# Random error of contact resistivity from a transfer-length line fit

A transfer-length structure has equal contacts on a conducting strip, separated by gaps of different length. A straight line fitted to resistance against gap length has intercept $b$ and slope $m$, and these two numbers give the contact resistivity $\rho_c$. This page derives how resistance noise passes through the fit into $\rho_c$. The result is

$$\left(\frac{s_\rho}{\rho_c}\right)^2=s^2\left[\frac{4}{Nb^2}+\frac{1}{S_{xx}}\left(\frac{2\bar L}{b}+\frac1m\right)^2\right],\qquad \rho_c=\frac{Wb^2}{4m}.$$

The setting is a NiPt silicide on a p+ SiGe strip.

## Premises and notation

**The structure**

1. The strip has width $W$ and sheet resistance $R_{sh}$, the same under the contacts and between them. Current flows along the strip and is uniform across its width.
2. Each silicide contact covers the full width, has length $d$ along the current, and is an equipotential. The voltage is sensed between the two silicides, so the reading contains no lead resistance.
3. The interface is ohmic: the current density through it is the local voltage across it divided by $\rho_c$.
4. The contacts are long: $d\gg L_T$, with $L_T=\sqrt{\rho_c/R_{sh}}$ the transfer length.

**The data**

5. There are $N$ readings $R_i$ at gap lengths $L_i$, at least two of them different. The values of $L_i$ and $W$ carry no error.
6. Each reading is $R_i=b+mL_i+e_i$. The noise terms $e_i$ have mean zero and the same standard deviation $s$, and are uncorrelated: $\langle e_ie_j\rangle=s^2\delta_{ij}$.
7. The line is fitted by unweighted least squares, and errors are propagated to first order in the $e_i$.

A hat marks a fitted value, as in $\hat b$. Plain $b$ and $m$ belong to the noise-free line and are positive. The mean gap and the spread of the gaps are

$$\bar L=\frac1N\sum_i L_i,\qquad S_{xx}=\sum_i(L_i-\bar L)^2 .$$

## Step 1: resistance of one contact

Let $x$ run along the strip under one contact, from the edge facing the gap ($x=0$) to the far edge ($x=d$). Take the silicide potential as zero. Let $V(x)$ be the potential of the strip and $I(x)$ the current in it, positive towards larger $x$.

A slice of length $dx$ has resistance $R_{sh}\,dx/W$ along the strip, and it loses the current $W\,dx\,V/\rho_c$ to the silicide. Hence

$$\frac{dV}{dx}=-\frac{R_{sh}}{W}I,\qquad \frac{dI}{dx}=-\frac{W}{\rho_c}V. \tag{1}$$

Differentiating the first equation and inserting the second gives

$$\frac{d^2V}{dx^2}=\frac{R_{sh}}{\rho_c}V=\frac{V}{L_T^2}.$$

No current leaves the strip at the far edge, so $I(d)=0$ and therefore $V'(d)=0$. The solution with this property is

$$V(x)=V(d)\cosh\frac{d-x}{L_T},\qquad I(x)=\frac{W}{R_{sh}L_T}V(d)\sinh\frac{d-x}{L_T},$$

where $I$ follows from the first equation of (1). The contact resistance is the voltage at the front edge divided by the current entering there:

$$R_c=\frac{V(0)}{I(0)}=\frac{R_{sh}L_T}{W}\coth\frac{d}{L_T}. \tag{2}$$

The hyperbolic cotangent differs from 1 by

$$\coth u-1=\frac{2}{e^{2u}-1},$$

which tends to zero for large $u$. Premise 4 therefore gives $R_c=R_{sh}L_T/W$.

## Step 2: from the line to the contact resistivity

The current crosses one contact, the gap and a second equal contact. These are in series, so the noise-free resistance is

$$R(L)=2R_c+\frac{R_{sh}}{W}L .$$

Comparison with $b+mL$ gives

$$b=2R_c=\frac{2R_{sh}L_T}{W},\qquad m=\frac{R_{sh}}{W}. \tag{3}$$

Their ratio yields the transfer length, and $m$ yields the sheet resistance:

$$L_T=\frac{b}{2m},\qquad R_{sh}=mW .$$

Since $\rho_c=R_{sh}L_T^2$ by the definition of $L_T$,

$$\rho_c=mW\left(\frac{b}{2m}\right)^2=\frac{Wb^2}{4m}. \tag{4}$$

The intercept enters squared and the slope enters inversely. Both come from the same readings, so the correlation of their errors has to be found as well.

## Step 3: the least-squares line

The fit minimises

$$Q(\beta,\mu)=\sum_i(R_i-\beta-\mu L_i)^2$$

over the trial intercept $\beta$ and trial slope $\mu$. Setting $\partial Q/\partial\beta=0$ gives

$$\hat b=\bar R-\hat m\bar L,\qquad \bar R=\frac1N\sum_iR_i. \tag{5}$$

Setting $\partial Q/\partial\mu=0$ and inserting (5) gives

$$\sum_iL_i\left[(R_i-\bar R)-\hat m(L_i-\bar L)\right]=0 .$$

The square brackets sum to zero over $i$, so subtracting the constant $\bar L$ from the factor $L_i$ changes nothing:

$$\sum_i(L_i-\bar L)(R_i-\bar R)=\hat m\,S_{xx}.$$

The part with $\bar R$ vanishes because $\sum_i(L_i-\bar L)=0$. The slope is thus a weighted sum of the readings:

$$\hat m=\sum_ik_iR_i,\qquad k_i=\frac{L_i-\bar L}{S_{xx}}. \tag{6}$$

The matrix of second derivatives of $Q$ has the positive diagonal element $2N$ and the determinant $4NS_{xx}$. The determinant is positive because at least two gaps differ, so the stationary point is the minimum.

## Step 4: variances and covariance of the fit

The weights have three properties that follow from their definition:

$$\sum_ik_i=0,\qquad \sum_ik_iL_i=1,\qquad \sum_ik_i^2=\frac1{S_{xx}}.$$

For the second, replace $L_i$ by $L_i-\bar L$, which is allowed by the first.

Insert $R_i=b+mL_i+e_i$ into (6) and (5). The first two properties remove $b$ and reproduce $m$, which leaves the errors

$$\delta m=\hat m-m=\sum_ik_ie_i,\qquad \delta b=\hat b-b=\bar e-\bar L\,\delta m, \tag{7}$$

with $\bar e=\frac1N\sum_ie_i$. Both errors have mean zero. From $\langle e_ie_j\rangle=s^2\delta_{ij}$,

$$\langle\delta m^2\rangle=s^2\sum_ik_i^2=\frac{s^2}{S_{xx}},\qquad \langle\bar e^2\rangle=\frac{s^2}{N},\qquad \langle\bar e\,\delta m\rangle=\frac{s^2}{N}\sum_ik_i=0 .$$

The mean noise and the slope error are uncorrelated. With (7) this gives

$$\langle\delta b^2\rangle=s^2\left(\frac1N+\frac{\bar L^2}{S_{xx}}\right),\qquad \langle\delta b\,\delta m\rangle=-\frac{s^2\bar L}{S_{xx}}. \tag{8}$$

The covariance is negative: when noise tilts the line up about its centre, the intercept at $L=0$ moves down.

## Step 5: propagation into the contact resistivity

Take the logarithm of (4):

$$\ln\rho_c=\ln\frac W4+2\ln b-\ln m .$$

To first order in the noise, the relative error of $\rho_c$ is

$$\frac{\delta\rho_c}{\rho_c}=\frac{2\,\delta b}{b}-\frac{\delta m}{m}. \tag{9}$$

Insert $\delta b=\bar e-\bar L\,\delta m$ and collect the two uncorrelated quantities:

$$\frac{\delta\rho_c}{\rho_c}=\frac2b\,\bar e-\left(\frac{2\bar L}{b}+\frac1m\right)\delta m .$$

The variance of a sum of uncorrelated terms is the sum of their variances. With $\langle\bar e^2\rangle=s^2/N$ and $\langle\delta m^2\rangle=s^2/S_{xx}$,

$$\boxed{\left(\frac{s_\rho}{\rho_c}\right)^2=s^2\left[\frac{4}{Nb^2}+\frac{1}{S_{xx}}\left(\frac{2\bar L}{b}+\frac1m\right)^2\right]} \tag{10}$$

Here $s_\rho$ is the standard deviation of the fitted $\rho_c$ to first order. In use, the fitted $\hat b$ and $\hat m$ replace $b$ and $m$. This changes the right-hand side by terms of higher order in the noise.

**The covariance belongs in the sum.** Adding the separate variances of $2\,\delta b/b$ and $\delta m/m$ would omit the term

$$-\frac{4}{bm}\langle\delta b\,\delta m\rangle=\frac{4s^2\bar L}{bm\,S_{xx}} .$$

It is positive, so omitting it understates the error. The negative covariance meets the opposite signs in (9), and the two contributions reinforce each other.

## Step 6: the same result in terms of the transfer length

Put $b=2mL_T$ into (10). The first term becomes $1/(Nm^2L_T^2)$, and the bracket becomes

$$\frac{2\bar L}{b}+\frac1m=\frac{\bar L+L_T}{mL_T}.$$

Therefore

$$\frac{s_\rho}{\rho_c}=\frac{s}{mL_T}\sqrt{\frac1N+\frac{(\bar L+L_T)^2}{S_{xx}}}. \tag{11}$$

This form has a geometric meaning. The fitted line at $L=-L_T$, with $L_T$ held at its noise-free value, has the error

$$\delta b-L_T\,\delta m=\bar e-(\bar L+L_T)\,\delta m .$$

Its standard deviation is $s$ times the square root in (11). The noise-free line has the height $b-mL_T=mL_T=R_c$ there. The relative error of $\rho_c$ is thus the relative error of the line extrapolated to $L=-L_T$, one transfer length beyond zero gap.

Several consequences follow from (11).

- **Lower contact resistivity.** Keep $R_{sh}$, $W$, $s$ and the gaps fixed. The square of (11) is
  $$\frac{s^2}{m^2}\left[\frac{1}{NL_T^2}+\frac{1}{S_{xx}}\left(1+\frac{\bar L}{L_T}\right)^2\right],$$
  and both terms grow when $L_T$ falls. A lower $\rho_c$ therefore has a larger relative error.
- **Strip width.** With $m=R_{sh}/W$, the relative error is proportional to $sW$. At fixed $s$ a wider strip gives a larger relative error. If $s$ scales as $1/W$, the width drops out.
- **Repeated readings.** Reading every gap $k$ times with independent noise replaces $N$ by $kN$ and $S_{xx}$ by $kS_{xx}$, and leaves $\bar L$ unchanged. The error falls as $1/\sqrt k$.
- **Equally spaced gaps.** For spacing $\Delta$, the deviations from the mean are $\Delta\,[i-(N+1)/2]$ with $i=1,\dots,N$. The sum of their squares is
  $$S_{xx}=\frac{N(N^2-1)}{12}\Delta^2 .$$
  At fixed $N$ and $\Delta$, shifting all gaps to smaller values lowers $\bar L$ and so lowers the error.

## Step 7: contribution of each gap

Inserting $\delta m=\sum_ik_ie_i$ into the error of the extrapolated line gives the effect of each reading:

$$\frac{\delta\rho_c}{\rho_c}=\sum_ig_i\frac{e_i}{s},\qquad g_i=\frac{s}{mL_T}\left[\frac1N-\frac{(\bar L+L_T)(L_i-\bar L)}{S_{xx}}\right]. \tag{12}$$

The number $g_i$ is the relative change of $\rho_c$ when reading $i$ is too high by one standard deviation. Since the noise terms are uncorrelated, $\sum_ig_i^2=(s_\rho/\rho_c)^2$. The coefficient $g_i$ falls linearly with $L_i$, and it is positive for every gap shorter than the mean.

## Step 8: size of the second-order terms

With $u=\delta b/b$ and $v=\delta m/m$, the expansion of $2\ln(1+u)-\ln(1+v)$ to second order is

$$2u-v-u^2+\tfrac12v^2 .$$

The first-order terms have mean zero. The mean of the second-order terms is

$$\Delta_2=-\frac{\langle\delta b^2\rangle}{b^2}+\frac{\langle\delta m^2\rangle}{2m^2}. \tag{13}$$

Comparing $|\Delta_2|$ with $s_\rho/\rho_c$ shows how far the second-order terms shift the logarithm of $\rho_c$ on average, relative to its random spread.

## Numerical illustration: NiPt silicide on p+ SiGe

Consider a model structure with strip width 5000 nm and contact length 500 nm. The five readings below are made up for this exercise, and the noise is an assumed $s$ = 0.05 Ω for every gap. The results belong to this model structure. The last column is $g_i$ from (12).

| Gap $L_i$ (nm) | Reading $R_i$ (Ω) | $g_i$ (%) |
|---:|---:|---:|
| 200 | 12.03 | 2.12 |
| 400 | 19.96 | 1.31 |
| 600 | 28.05 | 0.50 |
| 800 | 35.98 | -0.31 |
| 1000 | 44.01 | -1.12 |

**Fit.** The mean gap is $\bar L$ = 600 nm and $S_{xx}$ = 4.00 × 10⁵ nm². Equations (6) and (5) give $\hat m$ = 0.03999 Ω/nm and $\hat b$ = 4.012 Ω.

**Derived quantities.** The sheet resistance is $\hat mW$ = 200 Ω per square, and the transfer length is $\hat b/(2\hat m)$ = 50.2 nm. For this transfer length, $\coth(d/L_T)-1$ = 4.4 × 10⁻⁹, which meets the long-contact premise. Equation (4) gives $\rho_c$ = 5.03 × 10⁻⁹ Ω cm².

**Random error.** Equation (10) gives $s_\rho/\rho_c$ = 2.79 %, so $s_\rho$ = 1.41 × 10⁻¹⁰ Ω cm². The root of the summed squares of the last column gives the same percentage. Without the covariance the result would be 2.62 %, which is too small.

The relative standard error $s_\rho/\rho_c$ from (11) is plotted against $\rho_c$ for the five gaps of the table, with the sheet resistance fixed at 200 Ω per square, the strip width at 5000 nm and the noise at 0.05 Ω. It rises ever more steeply towards low $\rho_c$ on the logarithmic axis. The marked lines meet on the curve at the fitted contact resistivity, where the error is 2.79 %.

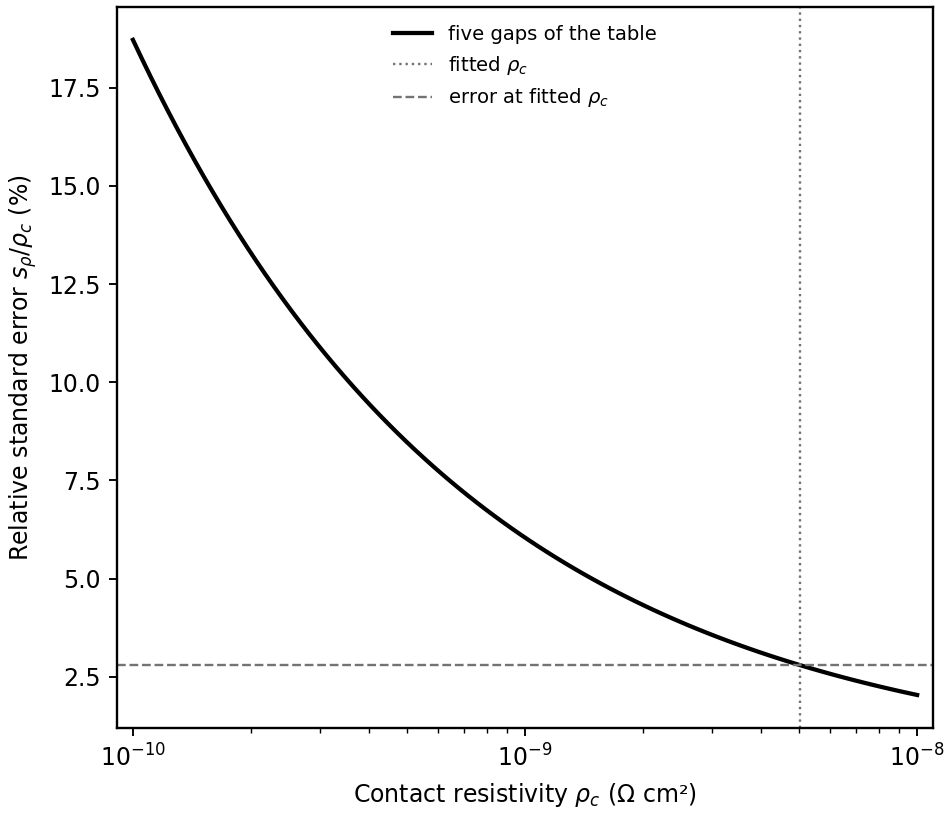

**Second-order check.** Equation (13) gives $\Delta_2$ = −0.017 %. Its magnitude is less than one hundredth of the relative standard error.